Appendix. Factorisation of the sp³ tight-binding Hamiltonian of diamond at Γ and X

A.1 Premises

The diamond structure consists of two face-centred cubic sublattices with cubic lattice constant a. Atoms A sit at the lattice vectors R and atoms B at R + τ, with τ = (a/4)(1, 1, 1). The four neighbours of an A atom are B atoms displaced by

d₁ = (a/4)(1, 1, 1), d₂ = (a/4)(1, −1, −1),
d₃ = (a/4)(−1, 1, −1), d₄ = (a/4)(−1, −1, 1). (1)

The space group is generated by the lattice translations, the tetrahedral group Td about an A atom, and the inversion J: r → τ − r about the midpoint of the bond d₁. The operations of Td preserve each sublattice, and J exchanges the two. We seek the levels at Γ, where k = 0, and at X, where k = (2π/a)(1, 0, 0). The other two X points follow by threefold rotation about d₁ and have the same spectrum.

The derivation rests on three premises.

(i) The one-electron Hamiltonian H is real, independent of spin and invariant under the space group. Degeneracies are counted without spin.

(ii) Each atom carries four real orbitals s, x, y, z, which transform like the functions 1, x, y, z, with the same axes on both sublattices. All orbitals of the crystal are orthonormal, and H is restricted to their span.

(iii) Matrix elements vanish between atoms farther apart than nearest neighbours.

A.2 Matrix elements between orbitals

Under Td the s orbital belongs to the irreducible representation A₁ and the three p orbitals to T₂. By Schur's lemma the on-site block, in the order s, x, y, z, is

D = diag(Es, Ep, Ep, Ep), (2)

and J makes it the same on both sublattices.

Consider a bond with unit vector n from A to B, and mark the orbitals of B by a prime. On both atoms resolve the p orbitals into pσ, pointing along n, and a perpendicular pair pπ. The bond is invariant under C₃ᵥ, in which s and pσ belong to A₁ and the pair pπ to E. The pair therefore couples neither to s nor to pσ, and its coupling to the neighbouring pair is a number Vppπ times the unit matrix. Define further

⟨s|H|s′⟩ = Vssσ, ⟨s|H|pσ′⟩ = Vspσ, ⟨pσ|H|pσ′⟩ = Vppσ.

Inversion about the bond midpoint exchanges the atoms, keeps the sign of s and reverses that of p. Since H is real, ⟨pσ|H|s′⟩ = −Vspσ. The Cartesian orbital pᵢ has the component nᵢ along pσ, so the 4×4 bond matrix h(n) has the elements

⟨s|H|s′⟩ = Vssσ,
⟨s|H|pᵢ′⟩ = −⟨pᵢ|H|s′⟩ = nᵢVspσ,
⟨pᵢ|H|pⱼ′⟩ = nᵢnⱼVppσ + (δᵢⱼ − nᵢnⱼ)Vppπ. (3)

A.3 The 8×8 Bloch matrix

For N cells with periodic boundary conditions, define the Bloch sum of the orbital φ on the sublattice α as

|φ,α⟩ = (1/√N) Σ exp(ik·ρ) φ(r − ρ), (4)

where ρ runs over the atomic positions of that sublattice. With this phase convention a bond dₘ contributes the factor fₘ = exp(ik·dₘ). By premise (iii), with the A sums listed first,

H(k) =
[ D    T ]
[ T†   D ],   T = Σₘ fₘ h(dₘ/|dₘ|). (5)

Every component of a bond unit vector is ±1/√3, with the signs given in (1). Four combinations of phases therefore occur:

g₀ = (f₁ + f₂ + f₃ + f₄)/4,
g₁ = (f₁ + f₂ − f₃ − f₄)/4,
g₂ = (f₁ − f₂ + f₃ − f₄)/4,
g₃ = (f₁ − f₂ − f₃ + f₄)/4. (6)

The sum of fₘnᵢ over the bonds is 4gᵢ/√3, and that of fₘnᵢ² is 4g₀/3. The three signs of each bond multiply to +1, so the product of two different components has the sign of the third. The sum of fₘn₁n₂ is thus 4g₃/3, and cyclically. Inserting (3) into (5) gives

T =
[  Vss g₀    Vsp g₁    Vsp g₂    Vsp g₃ ]
[ −Vsp g₁    Vxx g₀    Vxy g₃    Vxy g₂ ]
[ −Vsp g₂    Vxy g₃    Vxx g₀    Vxy g₁ ]
[ −Vsp g₃    Vxy g₂    Vxy g₁    Vxx g₀ ], (7)

with

Vss = 4Vssσ,   Vsp = 4Vspσ/√3,
Vxx = 4(Vppσ + 2Vppπ)/3,   Vxy = 4(Vppσ − Vppπ)/3. (8)

A.4 Symmetry operations on Bloch sums

An operation r → Wr + t carries the orbital φ at ρ into the orbital Wφ at ρ′ = Wρ + t, on a sublattice α′. It belongs to the group of k if Wk = k + G, with G a reciprocal lattice vector. Because W is orthogonal,

k·ρ = Wk·(ρ′ − t) = k·ρ′ + G·ρ′ − Wk·t.

The factor exp(iG·ρ′) is constant on each sublattice. Hence (4) transforms as

|φ,α⟩ → exp(−iWk·t) exp(iG·τ′) |Wφ,α′⟩, (9)

where τ′ = 0 if α′ is A and τ′ = τ if α′ is B. These operations are unitary and commute with H(k), so H does not connect states on which one of them has different eigenvalues.

The symmetrised sums below have the form (|φ,A⟩ + c|φ,B⟩)/√2 with |c| = 1. By (5), the diagonal element of H in such a state is

Eφ + Re(c⟨φ,A|H|φ,B⟩), (10)

where Eφ is Es or Ep.

A.5 The point Γ

At k = 0 we have g₀ = 1 and g₁ = g₂ = g₃ = 0, so T = diag(Vss, Vxx, Vxx, Vxx). All phases in (9) equal 1. Thus J sends |s,A⟩ to |s,B⟩ and |p,A⟩ to −|p,B⟩, for p = x, y, z. Applying (1 + ηJ)/√2 to the A sums gives states of parity η = ±1:

|s,η⟩ = (|s,A⟩ + η|s,B⟩)/√2,
|p,η⟩ = (|p,A⟩ − η|p,B⟩)/√2. (11)

Translations act trivially at Γ, and Td together with J acts as the cubic group Oh. The states (11) span four inequivalent irreducible representations, each once, so H is diagonal in them. Equation (10) gives

E(Γ₁) = Es + Vss   (s, even, A₁g, single),
E(Γ₂′) = Es − Vss   (s, odd, A₂u, single),
E(Γ₂₅′) = Ep − Vxx   (p, even, T₂g, threefold),
E(Γ₁₅) = Ep + Vxx   (p, odd, T₁u, threefold). (12)

A.6 The point X

At X the phases are f₁ = f₂ = i and f₃ = f₄ = −i. Hence g₁ = i and g₀ = g₂ = g₃ = 0, which leaves four elements in T:

⟨s,A|H|x,B⟩ = iVsp,   ⟨x,A|H|s,B⟩ = −iVsp,
⟨y,A|H|z,B⟩ = ⟨z,A|H|y,B⟩ = iVxy. (13)

The rotation C: (x, y, z) → (x, −y, −z) and the mirror M: (x, y, z) → (x, z, y) have t = 0 and G = 0, so they act on the orbitals without further phases. Introduce u = (y + z)/√2 and v = (y − z)/√2. The eigenvalues of (C, M) are (+1, +1) for s and x, (−1, +1) for u, and (−1, −1) for v.

For J we have Wk = −k and G = −2k. Since k·τ = π/2, the first phase in (9) is i, and the second is −1 when the image lies on B. Therefore

J|s,A⟩ = −i|s,B⟩,   J|s,B⟩ = i|s,A⟩,
J|p,A⟩ = i|p,B⟩,   J|p,B⟩ = −i|p,A⟩. (14)

These relations treat all p orbitals alike, so J commutes with C and M at X. Applying (1 + ηJ)/√2 to the A sums now gives the common eigenstates

|s,η⟩ = (|s,A⟩ − iη|s,B⟩)/√2,
|p,η⟩ = (|p,A⟩ + iη|p,B⟩)/√2,   p = x, u, v. (15)

The eigenvalues of C, M and J divide these eight states into two pairs, formed by |s,η⟩ and |x,η⟩ for each η, and four single states. The matrix splits accordingly.

Within a pair, (10) and (13) give the diagonal elements Es and Ep. Hermiticity gives ⟨s,B|H|x,A⟩ = iVsp, so the coupling is

⟨s,η|H|x,η⟩ = (iη/2)(⟨s,A|H|x,B⟩ + ⟨s,B|H|x,A⟩) = −ηVsp.

The block is

[  Es      −ηVsp ]
[ −ηVsp     Ep   ], (16)

and its secular equation, (E − Es)(E − Ep) = Vsp², is the same for both parities. Each of the roots

E(sp,±) = (Es + Ep)/2 ± √[(Ep − Es)²/4 + Vsp²] (17)

therefore occurs twice.

For the single states, (13) gives ⟨u,A|H|u,B⟩ = iVxy and ⟨v,A|H|v,B⟩ = −iVxy. By (10) with c = iη, the state |u,η⟩ has energy Ep − ηVxy and |v,η⟩ has energy Ep + ηVxy. Each of the levels

E(pp,±) = Ep ± Vxy (18)

thus also occurs twice. Under premises (i) to (iii), the characteristic polynomials factorise as

det[E − H(Γ)] = [(E − Es)² − Vss²] [(E − Ep)² − Vxx²]³,
det[E − H(X)] = [(E − Es)(E − Ep) − Vsp²]² [(E − Ep)² − Vxy²]². (19)

A.7 Origin of the twofold degeneracy at X

The rotation K: (x, y, z) → (−x, −y, z) sends k to −k and belongs to the group of X. With W its matrix, JK maps r to τ − Wr, whereas KJ maps r to Wτ − Wr. The two products differ by the lattice translation L = τ − Wτ = (a/2)(1, 1, 0). This multiplies every Bloch function at X by exp(−ik·L) = −1, so on these functions

JK = −KJ. (20)

Since K² = 1, each eigenspace of H at X splits into parts with K = +1 and K = −1. By (20) the invertible operator J maps each part onto the other, and their dimensions are equal. Every level at X therefore has even degeneracy, a conclusion that uses premise (i) and neither of the other two.

In the basis (15), equation (9) gives

K|s,η⟩ = |s,−η⟩,   K|x,η⟩ = −|x,−η⟩,   K|u,η⟩ = −|v,−η⟩.

Thus K exchanges the two blocks (16) and pairs the single states of equal energy. The spectrum at X consists of four doublets, which are distinct unless the parameters make two of the values (17) and (18) coincide.

A.8 Illustration: a silicon-like model fitted to photoemission levels

Let eight electrons per cell fill the four lowest bands, and put the zero of energy at the top filled level at Γ, taken to be Γ₂₅′. We assume round model values for three photoemission levels: Γ₁ lies 12.5 eV, the doublet E(sp,−) lies 8.0 eV and the doublet E(pp,−) lies 3.0 eV below this zero. The empty level Γ₂′ is assumed to lie 4.0 eV above it. The compiled direct gap of Si, 3.35 eV (Tiago 2004), is assigned in the model to E(Γ₁₅) − E(Γ₂₅′). The results that follow belong to this model.

The six levels fix the six parameters up to the signs of Vsp and Vxy, which enter (19) as squares and which we take to be positive. From (12), (18) and the secular equation of (16),

Es = [E(Γ₁) + E(Γ₂′)]/2 = -4.250 eV,
Vss = [E(Γ₁) − E(Γ₂′)]/2 = -8.250 eV,
Ep = Vxx = E(Γ₁₅)/2 = 1.675 eV,
Vxy = Ep − E(pp,−) = 4.675 eV,
Vsp = √[(Es − E(sp,−))(Ep − E(sp,−))] = 6.023 eV.

The assumed E(sp,−) lies below both Es and Ep, so Vsp is real and this level is the lower root in (17). Inverting (8) gives the bond integrals

Vssσ = Vss/4 = −2.06 eV,
Vspσ = √3 Vsp/4 = 2.61 eV,
Vppσ = (Vxx + 2Vxy)/4 = 2.76 eV,
Vppπ = (Vxx − Vxy)/4 = −0.750 eV.

No parameter remains free. Adding the two roots in (17), and likewise in (18), fixes the two empty doublets of the model at X:

E(sp,+) = Es + Ep − E(sp,−) = 5.425 eV,
E(pp,+) = 2Ep − E(pp,−) = 6.350 eV.

The wave vector k = (kₓ, 0, 0) runs from Γ to X in the figure, which shows the four filled bands of (5) with the six parameters fixed at these values. The threefold level Γ₂₅′ splits into a twofold pp band, which ends at E(pp,−) = -3.0 eV, and a single sp band. The latter meets the band rising from Γ₁ at X, in the doublet E(sp,−) = -8.0 eV, so that both filled levels there have the even degeneracy required by (20).

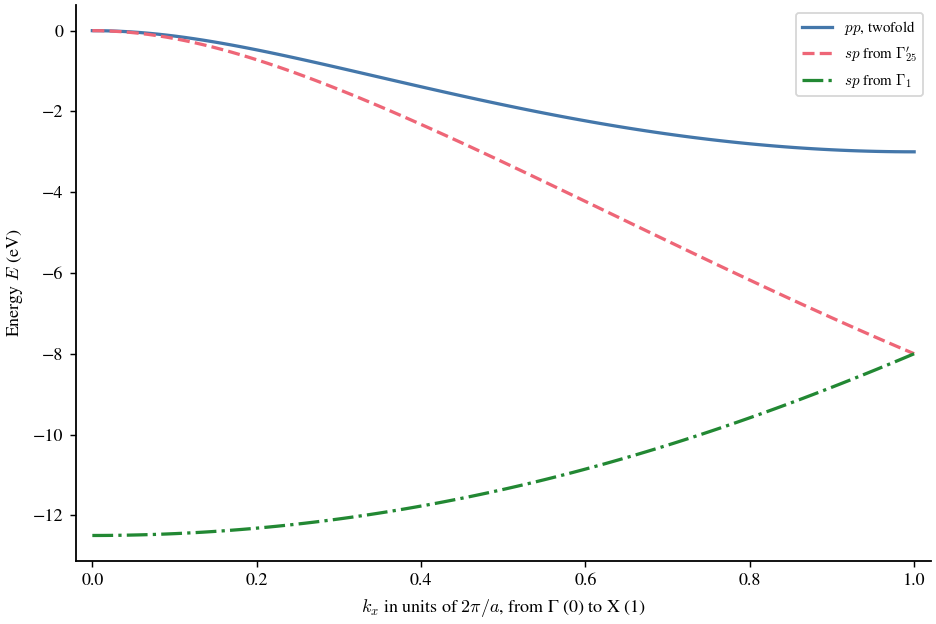

